Riccati parametrisation of the quasiclassical propagator

CONVENTIONS AND RESULT

A straight trajectory has coordinate s along the Fermi velocity v, with v = |v|. Write ∂ = ħv·∇ = ħv d/ds. The metal is clean, the pairing is spin-singlet, and there is no vector potential. The order parameter Δ(s) is given, and it is constant beyond some finite distance at each end. The Matsubara energy is w = πk_BT(2n+1), taken positive. Let E = √(w² + |Δ|²), with the root of positive real part.

The propagator is the matrix

ĝ = [[g, f], [f⁺, −g]], with ĝ² = 1, so g² + f f⁺ = 1.

It is written with two scalar amplitudes a and b:

g = (1 − ab)/(1 + ab), f = 2a/(1 + ab), f⁺ = 2b/(1 + ab).

These amplitudes obey two decoupled equations:

(R1) ∂a + (2w + Δ*a)a − Δ = 0
(R2) ∂b − (2w + Δb)b + Δ* = 0

The amplitude a starts from its bulk value Δ/(w + E) at s → −∞ and is stable along v. The amplitude b starts from Δ*/(w + E) at s → +∞ and is stable against v. After the continuation w → −iε + 0, bound states at energies inside the gaps of both ends lie at 1 + ab = 0.

ROUTE A: ELIMINATION IN THE EILENBERGER EQUATIONS

Step 1. In the stated convention the Eilenberger equations read

∂f = 2Δg − 2wf
∂f⁺ = 2wf⁺ − 2Δ*g
∂g = Δ*f − Δf⁺

They give ∂(g² + f f⁺) = 0, so the normalisation holds everywhere once it holds at one end.

Step 2. Where 1 + g ≠ 0, define a = f/(1 + g) and b = f⁺/(1 + g). The normalisation gives ab = (1 − g²)/(1 + g)² = (1 − g)/(1 + g). Solving for g returns the three formulas above, together with 1 + g = 2/(1 + ab).

Step 3. Differentiate a:

∂a = ∂f/(1 + g) − a ∂g/(1 + g)
= 2Δg/(1 + g) − 2wa − a(Δ*a − Δb).

Since 2g/(1 + g) = 1 − ab, the terms in Δab cancel, leaving ∂a = Δ − 2wa − Δ*a². This is (R1).

Step 4. In the same way,

∂b = 2wb − Δ*(1 − ab) − b(Δ*a − Δb) = 2wb + Δb² − Δ*.

This is (R2).

Step 5. The converse also holds. From (R1) and (R2), ∂(ab) = (Δb − Δ*a)(1 + ab). Hence ∂g = −2∂(ab)/(1 + ab)² = Δ*f − Δf⁺. With f = a(1 + g),

∂f = (1 + g)(Δ − 2wa − Δ*a² + Δ*a² − Δab) = 2Δg − 2wf.

The equation for f⁺ follows likewise from f⁺ = b(1 + g).

Step 6. Far into a uniform end region the propagator tends to its constant bulk value, for which wf = Δg and wf⁺ = Δ*g. The normalisation and the sign g > 0 give the bulk values g = w/E, f = Δ/E and f⁺ = Δ*/E. The bulk amplitudes are therefore a = Δ/(w + E) and b = Δ*/(w + E).

Step 7. For stability, let δ be the deviation of a from its bulk value in a uniform region. Then ∂δ = −2Eδ − Δ*δ². For δ ≠ 0, the inverse η = 1/δ obeys ∂η = 2Eη + Δ*, so

η = −Δ*/(2E) + C exp(2Es/ħv).

For C ≠ 0 the deviation vanishes as s → +∞, so a is stable along v. Towards s → −∞, η stays finite, so no nonzero deviation vanishes there. The bulk value at that end therefore fixes a uniquely. For b the deviation obeys ∂δ = 2Eδ + Δδ². The same argument with s reversed makes b stable against v and fixes it from s → +∞.

Step 8. Put w = −iε + 0, with |ε| below |Δ| at both ends. The bulk amplitudes then have modulus 1. Equation (R1) gives ∂|a|² = 2Re(Δ*a)(1 − |a|²), so |a| stays 1, and (R2) does the same for |b|. With finite a and b, the form g = −1 + 2/(1 + ab) has its poles at 1 + ab = 0. Re g is the density of states per trajectory in units of its normal-state value, so these isolated poles are the bound states.

ROUTE B: GREEN FUNCTION OF A LINEAR EQUATION

Step 1. Consider the two-component equation along the trajectory,

∂ψ = Kψ, K = −[[w, Δ], [Δ*, −w]], ψ = (u, y)ᵀ.

In a uniform end region K has eigenvalues ±E. There is thus a solution ψ₊ that decays at s → +∞ and a solution ψ₋ that decays at s → −∞.

Step 2. The linear equation gives

∂(|u|² − |y|²) = −2w(|u|² + |y|²).

For ψ₋ the difference |u|² − |y|² starts from zero at s → −∞ and falls, so |u| < |y|. For ψ₊ it falls to zero at s → +∞, so |u| > |y|. Each solution can therefore be scaled by a nonzero scalar function:

ψ₋ ∝ (−a, 1)ᵀ, ψ₊ ∝ (1, b)ᵀ, with |a| < 1 and |b| < 1.

Step 3. For ψ₋, a = −u/y. The quotient rule gives

∂a = −∂u/y + u ∂y/y² = (wu + Δy)/y + u(−Δ*u + wy)/y² = Δ − 2wa − Δ*a².

For ψ₊, b = y/u, and

∂b = (−Δ*u + wy)/u − y(−wu − Δy)/u² = −Δ* + 2wb + Δb².

These are (R1) and (R2).

Step 4. Since |ab| < 1, the matrix X = (ψ₊, ψ₋) is invertible. The bounded Green function of (∂ − K)𝒢(s, s′) = ħv δ(s − s′) is

𝒢 = X(s) diag(1, 0) X⁻¹(s′) for s > s′,
𝒢 = −X(s) diag(0, 1) X⁻¹(s′) for s < s′.

Its jump at s = s′ is XX⁻¹ = 1, as the equation requires. The propagator is the sum of the two one-sided limits, ĝ = Xσ₃X⁻¹ with σ₃ = diag(1, −1). Hence ĝ² = 1 follows.

Step 5. The scalar factors in ψ₊ and ψ₋ cancel, so ĝ = Sσ₃S⁻¹ with S = [[1, −a], [b, 1]] and det S = 1 + ab. Multiplying out,

ĝ = [[1 − ab, 2a], [2b, ab − 1]]/(1 + ab).

This is the parametrisation.

Step 6. In a uniform left end, ψ₋ is the eigenvector of K with eigenvalue +E, so a = Δ/(w + E). In a uniform right end, ψ₊ has eigenvalue −E, so b = Δ*/(w + E). Along v, a general solution is dominated by the growing exponential, whose ratio −u/y is the bulk a. Against v, the other exponential dominates and its ratio y/u is the bulk b. This gives the two stable directions.

Step 7. At w = −iε the linear equation becomes the self-adjoint Andreev problem

−iħv du/ds − iΔy = εu
iħv dy/ds + iΔ*u = εy

For |ε| below both end gaps, ψ₊ and ψ₋ still decay at their own ends. Now |u|² − |y|² is constant and equals zero for each, so a and b remain finite. A bound state decays at both ends, which requires ψ₊ and ψ₋ to be proportional. That condition is det S = 1 + ab = 0.

WORKED CASE: SUPERCONDUCTING FILM ON A NORMAL LAYER

Take a model bilayer of the Al-on-Au kind. A thick clean superconducting film, treated as half-infinite, lies on a clean normal layer of thickness d. The interface is transparent, the Fermi speeds are equal, and the back face of the layer reflects specularly. The order parameter is a real constant Δ₀ in the film and zero in the layer. A trajectory at angle θ to the normal crosses the layer twice, over a path L = 2d/cos θ. Unfolded at the mirror, it is a straight line on which a and b are continuous.

Let s = 0 at entry to the layer and γ = Δ₀/(w + √(w² + Δ₀²)). Then

a = γ exp(−2ws/ħv), b = γ exp(−2w(L − s)/ħv).

The product ab does not depend on s. Since γ = exp(−arsinh(w/Δ₀)),

g = tanh[arsinh(w/Δ₀) + wL/ħv] in the whole layer.

With w = −iε, ab = exp{2i[arcsin(ε/Δ₀) + εL/ħv]}. The condition 1 + ab = 0 becomes

εL/ħv = arccos(ε/Δ₀) + nπ, n an integer.

Let d = 1000 nm, θ = 60° and T = 0.5 K, with an assumed gap Δ₀ = 0.2 meV and an assumed Fermi speed of 10⁶ m/s. The path is L = 4000 nm and Δ₀L/ħv = 1.22. At the lowest Matsubara energy, w = 0.135 meV, the layer has g = 0.897.

Because Δ₀L/ħv is below π, one bound state lies between 0 and Δ₀. It has n = 0 and energy 0.136 meV. At normal incidence the same equation gives 0.173 meV. The longer inclined path lowers the energy, because the left side of the condition rises more steeply with ε. These energies belong to the model with its assumed parameters.

The bound-state energy ε for n = 0 is plotted against the angle θ for layers of thickness d = 500 nm, 1000 nm and 2000 nm, with Δ₀ = 0.2 meV and v = 10⁶ m/s held fixed. It falls as the trajectory tilts away from the normal, and at each angle it is lower in the thicker layer.

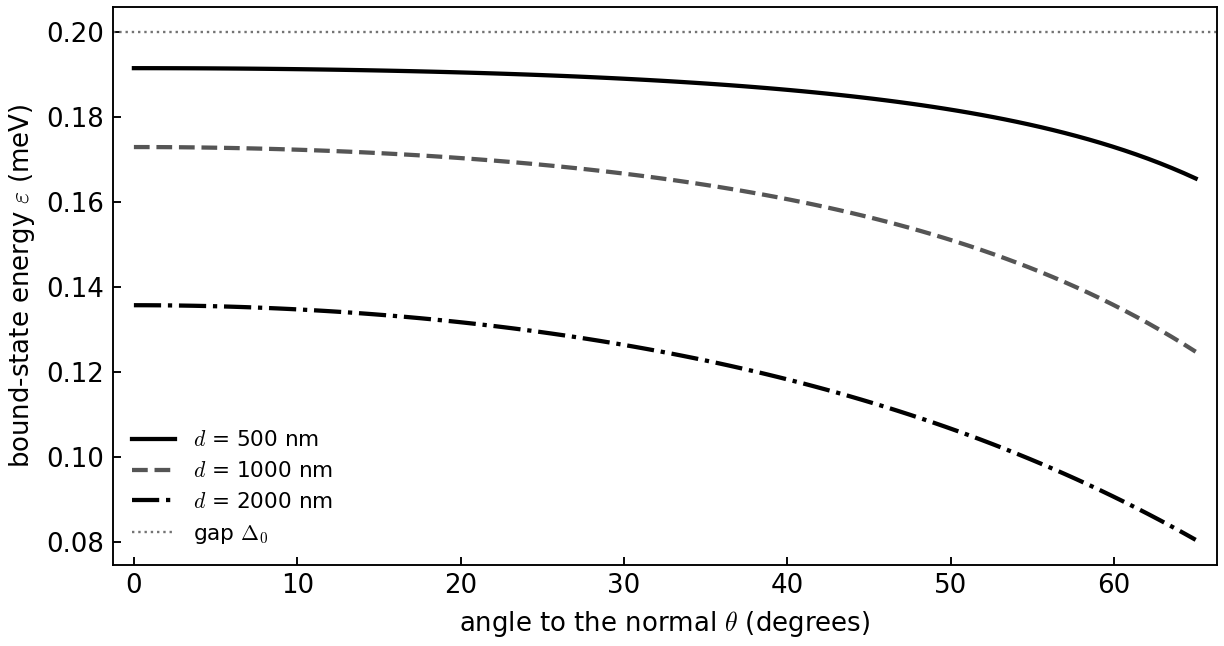

WHAT EACH ROUTE ASSUMES

Both routes assume the conditions stated at the top: a clean singlet metal, no vector potential, a given Δ(s) that is constant at the ends, and w > 0 before continuation.

Route A further assumes the Eilenberger equations, the normalisation at one end, bulk values of ĝ at both ends with g > 0, and 1 + g ≠ 0 along the trajectory. For bound states it uses Re g as the density of states.

Route B assumes the linear trajectory equation, boundedness of its Green function, and the definition of ĝ as the sum of the two one-sided limits. It derives the normalisation, the sign of g and 1 + ab ≠ 0 for w > 0. It identifies a bound state by its decaying wave function, without using the density of states.